Avalanche injection in an n-well resistor: voltage that falls with current

At an n-n⁺ boundary, avalanche injection can give a field region a negative differential resistance. This worked problem derives the effect from the space charge and evaluates it for a model n-well resistor at discharge current.

PROBLEM

A uniform n layer of length L = 2000 nm lies between two n⁺ contacts. Its cross-section is A = 5 × 10⁻⁷ cm² and its ionised donor density is N = 10¹⁷ cm⁻³. During a discharge the current is first I₁ = 0.16 A and later I₂ = 0.20 A. Each current is treated as a steady state.

A field region of width w borders the positive n⁺ contact (the anode). The model has these assumed parameters, the same at both currents:

• relative permittivity εᵣ = 12
• saturated drift speed of electrons and holes v = 10⁷ cm/s
• peak field at the n⁺ edge Eₘ = 3 × 10⁵ V/cm, pinned there by avalanche
• fraction of the current carried by holes in the field region k = 0.2

Find:
(a) the voltage V across the field region as a function of current density J = I/A;
(b) the current I₀ at which the field region just fills the n layer;
(c) w and V at I₁ and I₂;
(d) the differential resistance dV/dI of the field region at both currents.

Premises: The problem is one-dimensional. Both carriers move at speed v throughout the field region, and diffusion current is left out. Impact ionisation is confined to a vanishingly thin layer at the n⁺ edge, and there is no recombination in the field region, so k is uniform across it. The field is zero at the inner edge. V excludes any voltage across the rest of the resistor.

SOLUTION

(a) Voltage from space charge

Let x run from the inner edge (x = 0) to the n⁺ edge (x = w). Electrons drift towards +x and holes towards −x, so their electric currents add. With J, q and the field E(x) taken as positive magnitudes, the carrier densities are

n = (1 − k)J/(qv)
p = kJ/(qv)

The field vector points towards −x. Gauss's law therefore gives

dE/dx = q(n − p − N)/ε = G/ε
G = (1 − 2k)J/v − qN

where ε = εᵣε₀. Holes enter twice: they replace electrons in the current, and their positive charge offsets that of the remaining electrons. This is the origin of the factor 1 − 2k.

For the field to rise towards the n⁺ edge, G must be positive, which requires k < 1/2 and J > qNv/(1 − 2k). Since G does not depend on x, the field profile is a triangle:

E(x) = Gx/ε
w = εEₘ/G

Its area is the voltage:

V = Eₘw/2 = εEₘ²/(2G) = εEₘ² / {2[(1 − 2k)J/v − qN]}

This holds for w ≤ L. At fixed k and Eₘ, more current raises the net negative charge density and steepens the field. The triangle keeps its height but loses width, so V falls.

(b) Current at which the region fills the layer

Setting w = L gives G = εEₘ/L, hence

I₀ = Av(qN + εEₘ/L)/(1 − 2k) = 0.147 A

Both given currents exceed I₀, so the triangular profile fits inside the layer in each case. At I₀ the voltage is EₘL/2 = 30 V.

(c) Width and voltage

The permittivity is ε = 1.06 × 10⁻¹⁰ F/m.

At I₁:
J₁ = I₁/A = 3.20 × 10⁵ A/cm²
n = 1.598 × 10¹⁷ cm⁻³
p = 3.995 × 10¹⁶ cm⁻³
n − p − N = 1.98 × 10¹⁶ cm⁻³
w₁ = εEₘ/[q(n − p − N)] = 1000 nm
V₁ = Eₘw₁/2 = 15.0 V

At I₂:
J₂ = I₂/A = 4.00 × 10⁵ A/cm²
n = 1.997 × 10¹⁷ cm⁻³
p = 4.993 × 10¹⁶ cm⁻³
n − p − N = 4.98 × 10¹⁶ cm⁻³
w₂ = 400 nm
V₂ = 5.99 V

The current has risen and the voltage has fallen.

The current I is varied upwards from just above I₀ in the plot of V, with k = 0.2, Eₘ = 3 × 10⁵ V/cm and N = 10¹⁷ cm⁻³ held fixed. The voltage falls throughout, steeply near I₀ and more gently at higher current. The two points mark the states at I₁ and I₂.

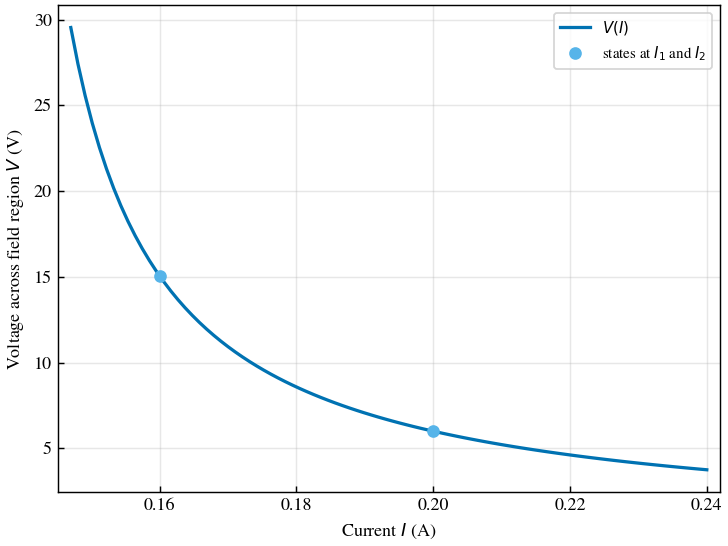

(d) Differential resistance

Differentiate V at fixed k and Eₘ, using dG/dJ = (1 − 2k)/v and w = εEₘ/G:

dV/dJ = −(1 − 2k)εEₘ²/(2vG²) = −(1 − 2k)w²/(2εv)

Since J = I/A,

dV/dI = −(1 − 2k)w²/(2εvA)

The units are cm²/[(F/cm)(cm/s)(cm²)] = s/F = Ω. The values are

at I₁: dV/dI = −568 Ω
at I₂: dV/dI = −90.1 Ω

Check: the mean slope between the two states is (V₂ − V₁)/(I₂ − I₁) = −226 Ω. It lies between the two differential resistances, as it must for a slope that changes steadily from one to the other.

WHAT IF k CHANGES WITH CURRENT?

The formula for V still applies at each current, with the value of k at that current. At fixed Eₘ, V then falls with J as long as the product (1 − 2k)J rises, because that product is the part of G that varies. A hole fraction that grows fast enough to lower this product makes V rise instead.